# Back stress and unmixing in a two-phase solder joint

**Claim.** A closed joint of two phases A and B carries an electric current. The stress gradient that cancels the net volume flow leaves a volume flux of B

$$\phi_B=\frac{p_Ap_BM_AM_B\,(F_B\Omega_A-F_A\Omega_B)}{p_AM_A\Omega_A+p_BM_B\Omega_B}.$$

While both phases are present and mobile, it vanishes if and only if $F_A/\Omega_A=F_B/\Omega_B$. The comments below supply the premises and the steps.

## Comment 1. On "a joint of two phases"

The premises are these.

1. The joint is a straight bar along $x$, from $x=0$ to $x=L$, with fixed cross-section and uniform temperature $T$. No atoms pass its ends.
2. Phase A consists of A atoms and phase B of B atoms. Where both are present, each is continuous along $x$. Their area fractions are $p_A$ and $p_B$, with $p_A+p_B=1$, so there are no voids.
3. The atomic volumes $\Omega_A$ and $\Omega_B$ are constants.
4. At each $x$ both phases bear the same hydrostatic stress $\sigma$, counted positive in tension. Interface energy is left out.
5. Atoms drift relative to the ends with a velocity equal to mobility times force. The phases have no further common drift, and a force on one species does not move the other.
6. The electric current exerts a force $F_i$ on each atom of species $i$, where $i$ is A or B. It is positive along $+x$ and independent of $x$. The mobilities $M_i>0$ are constants.

## Comment 2. On "the flux of B"

Two fluxes can bear this name, and they differ by a factor $\Omega_B$. Phase $i$ holds $1/\Omega_i$ atoms per volume of that phase, hence $p_i/\Omega_i$ atoms per volume of joint. If the total force on an atom is $G_i$, its velocity is $M_iG_i$, and the number flux is

$$J_i=\frac{p_i}{\Omega_i}M_iG_i .$$

The volume flux is the volume of species $i$ that crosses unit area in unit time:

$$\phi_i=\Omega_iJ_i=p_iM_iG_i .$$

It has the dimension of a velocity. The claim gives $\phi_B$; the number flux is $J_B=\phi_B/\Omega_B$.

## Comment 3. On "the stress pushes back"

At constant temperature the chemical potential of a pure phase obeys $d\mu_i=\Omega_i\,dP$, with pressure $P=-\sigma$. Since $\Omega_i$ is constant, integration gives

$$\mu_i=\mu_i^{0}-\Omega_i\sigma .$$

The force from stress is $-d\mu_i/dx=\Omega_i s$, where $s=d\sigma/dx$. It points towards greater tension. The total force is therefore

$$G_i=F_i+\Omega_i s .$$

If the electric force points along $+x$, the opposing gradient is negative: the end towards which atoms are driven is the more compressed one.

Two abbreviations make the structure visible. Let $f_i=F_i/\Omega_i$ be the electric force per volume of phase $i$, and let $\Lambda_i=p_iM_i\Omega_i$. Then

$$\phi_i=\Lambda_i\,(f_i+s).$$

The stress gradient adds the same force per volume to both phases. The electric current adds a different one to each, unless $f_A=f_B$.

## Comment 4. On "the net volume flow is cancelled"

This is a consequence of the closed ends. Conservation of atoms of species $i$ reads

$$\frac{\partial}{\partial t}\frac{p_i}{\Omega_i}=-\frac{\partial J_i}{\partial x}.$$

Multiply by the constant $\Omega_i$ and add the two equations:

$$\frac{\partial (p_A+p_B)}{\partial t}=-\frac{\partial(\phi_A+\phi_B)}{\partial x}.$$

The left side is zero because $p_A+p_B=1$. Hence $\phi_A+\phi_B$ does not depend on $x$. It is zero at a closed end, so it is zero everywhere:

$$\phi_A+\phi_B=0 .$$

This fixes the stress gradient at each place and time. It does not require $\phi_A$ and $\phi_B$ to vanish separately. In numbers of atoms the exchange is unequal if the atomic volumes differ, since $J_A/J_B=-\Omega_B/\Omega_A$.

## Comment 5. On "it follows that"

Insert the fluxes of Comment 3 into the condition of Comment 4:

$$\Lambda_A(f_A+s)+\Lambda_B(f_B+s)=0 .$$

The solution is

$$s=-\frac{\Lambda_Af_A+\Lambda_Bf_B}{\Lambda_A+\Lambda_B}
=-\frac{p_AM_AF_A+p_BM_BF_B}{p_AM_A\Omega_A+p_BM_B\Omega_B}.$$

Now form the force per volume that remains on B:

$$f_B+s=\frac{(\Lambda_A+\Lambda_B)f_B-\Lambda_Af_A-\Lambda_Bf_B}{\Lambda_A+\Lambda_B}
=\frac{\Lambda_A(f_B-f_A)}{\Lambda_A+\Lambda_B}.$$

The terms in $\Lambda_Bf_B$ have dropped out. Multiplication by $\Lambda_B$ gives

$$\phi_B=\frac{\Lambda_A\Lambda_B}{\Lambda_A+\Lambda_B}\,(f_B-f_A).$$

To return to the original symbols, use

$$\Lambda_A\Lambda_B(f_B-f_A)=p_Ap_BM_AM_B\,\Omega_A\Omega_B\left(\frac{F_B}{\Omega_B}-\frac{F_A}{\Omega_A}\right)=p_Ap_BM_AM_B(F_B\Omega_A-F_A\Omega_B).$$

Division by $\Lambda_A+\Lambda_B$ yields the claimed formula.

The prefactor combines $\Lambda_A$ and $\Lambda_B$ as two conductances in series. It is smaller than either of them, because B can advance no faster than A makes room. If $M_A$ grows without bound, the prefactor tends to $\Lambda_B$. If $M_A$ tends to zero, so does the flux.

## Comment 6. On "back stress cannot stop it"

Rest requires two equations, $f_A+s=0$ and $f_B+s=0$. There is one unknown, $s$. Subtraction gives $f_A=f_B$, so without this equality no stress gradient brings both species to rest.

Suppose one tries to stop B alone with $s=-f_B$. Then

$$\phi_A=\Lambda_A(f_A-f_B)\neq 0,$$

and a net volume flow remains, which the closed ends forbid.

The gradient that does arise is a compromise. By Comment 5, $-s$ is the mean of $f_A$ and $f_B$ with positive weights $\Lambda_A$ and $\Lambda_B$. It lies between them. If $f_A\neq f_B$, the phase with the larger $f$ therefore moves towards $+x$ and the other towards $-x$.

For the electric force, let $x$ point along the electron flow, let $E$ be the magnitude of the electric field, and let the effective charges be $-z_ie$ with $z_i>0$. Then $F_i=z_ieE$, and the condition for rest becomes

$$\frac{z_A}{\Omega_A}=\frac{z_B}{\Omega_B}.$$

The field has cancelled. A weaker current slows the unmixing but does not bring the two phases into balance.

## Comment 7. On "in a two-phase joint"

The phases matter because a gradient of phase fraction exerts no force here. By Comment 3, $\mu_A$ and $\mu_B$ depend on $T$ and $\sigma$, not on $p_A$ or $p_B$. More of phase B at one place does not raise the chemical potential of B there.

Compare an ideal solid solution of the same atoms with site fraction $X$ of B, where $0<X<1$, and constant atomic volumes. Its chemical potentials contain the extra terms $k_BT\ln X$ for B and $k_BT\ln(1-X)$ for A. With $X'=dX/dx$, rest requires

$$F_A+\Omega_As+\frac{k_BT}{1-X}X'=0,\qquad F_B+\Omega_Bs-\frac{k_BT}{X}X'=0 .$$

There are now two unknowns, $s$ and $X'$. Multiply the second equation by $\Omega_A$, the first by $\Omega_B$, and subtract. The stress gradient cancels, and

$$X'=\frac{F_B\Omega_A-F_A\Omega_B}{k_BT\left[\Omega_A/X+\Omega_B/(1-X)\right]} .$$

The denominator is positive, so a solution exists for any pair of forces. The numerator is the same combination that drives the two-phase flux. In the solution it is balanced by a composition gradient; in the two-phase joint it has no such partner.

## Comment 8. On "the joint unmixes"

The formula also tells where the process ends. Write $p=p_B$, and set $a=M_A\Omega_A$, $b=M_B\Omega_B$ and $K=M_AM_B(F_B\Omega_A-F_A\Omega_B)$. Let $K>0$; for $K<0$ the phases exchange ends. Then

$$\phi_B(p)=K\,\frac{p(1-p)}{D},\qquad D=a(1-p)+bp,\qquad \frac{\partial p}{\partial t}+\frac{\partial\phi_B}{\partial x}=0 .$$

Start with a uniform fraction $p_0$ between 0 and 1, and let $\phi_0=\phi_B(p_0)$. Inside the joint the flux is uniform, so $p$ stays at $p_0$. At the closed ends the flux must be zero, and $\phi_B=0$ requires $p=0$ or $p=1$. Phase B arrives at $x=L$ and forms a pure layer of thickness $\ell_B$; a pure layer of A with thickness $\ell_A$ forms at $x=0$.

When the B layer grows by $d\ell_B$, the fraction there rises from $p_0$ to 1. The volume of B needed per area is supplied by the flux. At the other end B is removed. Thus

$$(1-p_0)\,d\ell_B=\phi_0\,dt,\qquad p_0\,d\ell_A=\phi_0\,dt .$$

Do these fronts stay sharp? The conservation law moves a given fraction $p$ with velocity $d\phi_B/dp$. Differentiation gives

$$\frac{d\phi_B}{dp}=K\,\frac{a(1-p)^2-bp^2}{D^2},\qquad \frac{d^2\phi_B}{dp^2}=-\frac{2Kab}{D^3}<0 .$$

The velocity falls as $p$ rises. At both fronts the smaller fraction lies on the left. The front velocity is the slope of the chord of $\phi_B(p)$ between the two fractions, and for a concave curve this slope lies between the end slopes. So the left side runs into the front and the front runs into the right side: it stays sharp.

The layers meet when $\ell_A+\ell_B=L$. Since $1/p_0+1/(1-p_0)=1/[p_0(1-p_0)]$, this happens at

$$t_s=\frac{p_0(1-p_0)L}{\phi_0}.$$

Then $\ell_A=(1-p_0)L$ and $\ell_B=p_0L$, and the separation is complete.

A first moment checks the time. From the conservation law and the closed ends, $\int_0^L xp\,dx$ grows at the rate $\int_0^L\phi_B\,dx=\phi_0L(1-t/t_s)$. Integrated up to $t_s$, this is $\phi_0Lt_s/2$. The initial moment is $p_0L^2/2$ and the final one is $p_0(2-p_0)L^2/2$. Their difference, $p_0(1-p_0)L^2/2$, gives the same $t_s$.

In each pure layer a single species must satisfy $\phi_i=0$, so $s=-f_i$ there. Back stress does hold the atoms at rest, but in layers that have already separated.

## Comment 9. On "eutectic Sn-Pb at 125 °C"

Let A be Sn and B be Pb in a model joint that meets the premises above. The given conditions are a length of 100 μm, a field of 2 V/m and a temperature of 125 °C. The parameters in the table are assumed, as is a Pb phase fraction $p_0=$ 0.3. The mobilities follow from the Einstein relation $M_i=D_i/(k_BT)$, with $D_i$ the diffusivity.

| Assumed parameter | Sn phase | Pb phase |
|---|---|---|
| Atomic volume (Å³) | 27 | 30 |
| Effective charge number $z_i$ | 20 | 40 |
| Diffusivity (m²/s) | 10⁻¹⁵ | 3 × 10⁻¹⁵ |

**Forces.** The stress differences over the whole length that would hold each phase alone have magnitudes $f_{\mathrm{Sn}}L=$ 23.7 MPa and $f_{\mathrm{Pb}}L=$ 42.7 MPa. They are unequal, so rest is impossible while the phases are mixed. In the uniform mixture the gradient of Comment 5 corresponds to $|s|L=$ 34.9 MPa, between the two.

**Flux.** The electric term alone, $p_BM_BF_B$, would give a Pb volume flux of 0.00210 nm/s. With the stress gradient the formula leaves

$$\phi_{\mathrm{Pb}}=\frac{p_Ap_BM_AM_B(F_B\Omega_A-F_A\Omega_B)}{p_AM_A\Omega_A+p_BM_B\Omega_B},$$

which equals 3.84 × 10⁻⁴ nm/s, or 18.3 percent of the electric term. The number flux is 1.28 × 10¹² Pb atoms per cm² and second. It is positive: Pb moves with the electrons, and an equal volume of Sn moves against them.

Both curves of the Pb volume flux against the Pb phase fraction start and end at zero, where only one phase is present, and are positive in between. The Pb diffusivity is held at 3 × 10⁻¹⁵ m²/s; the Sn diffusivity either equals it or has the table's value of 10⁻¹⁵ m²/s, and the field, the temperature and the other tabulated parameters are unchanged. Slower Sn lowers the Pb flux at every mixed fraction and moves its maximum to a smaller Pb fraction.

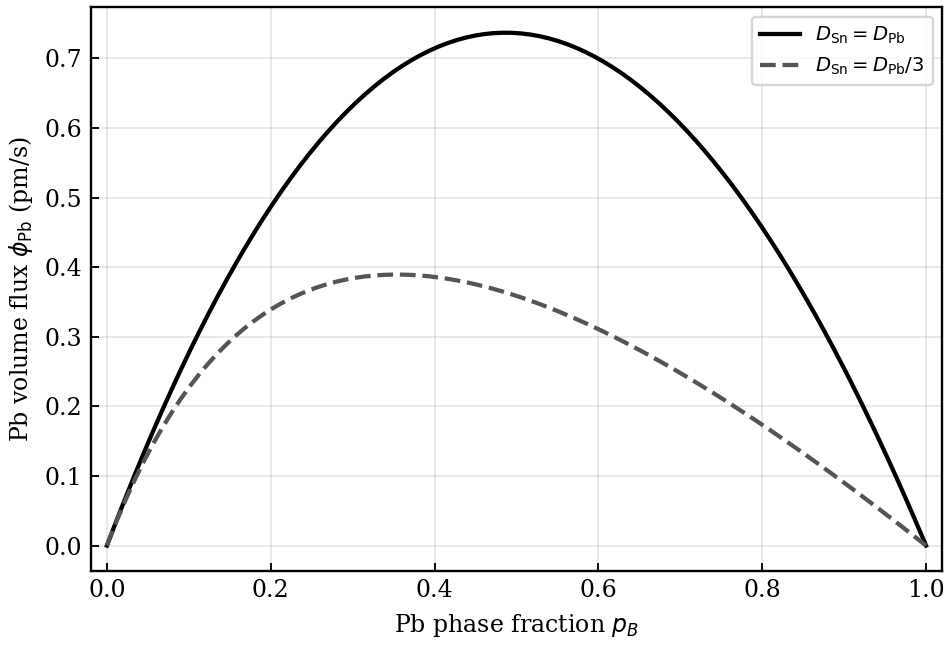

**Layers.** After 1000 h the pure Pb layer at the end towards which the electrons flow is 1.98 μm thick. The pure Sn layer at the opposite end is 4.61 μm thick. Complete separation takes 633 days.

**Constant atomic volume.** By Comments 6 and 8, $|s|$ does not exceed the larger of the two $f_i$, here $f_{\mathrm{Pb}}$. The stress difference between any two points of the joint is thus at most $f_{\mathrm{Pb}}L$. A cubic crystal has bulk modulus $(C_{11}+2C_{12})/3$. The compiled room-temperature values for Pb, $C_{11}=$ 49.66 GPa and $C_{12}=$ 42.31 GPa (Blaschke), give 44.8 GPa. With this modulus, $f_{\mathrm{Pb}}L$ corresponds to a relative volume change of 0.0955 percent in the Pb phase.

These fluxes, thicknesses and times belong to the model with its assumed parameters. In it, back stress reduces the Pb flux but leaves the joint unmixing until the two phases are apart.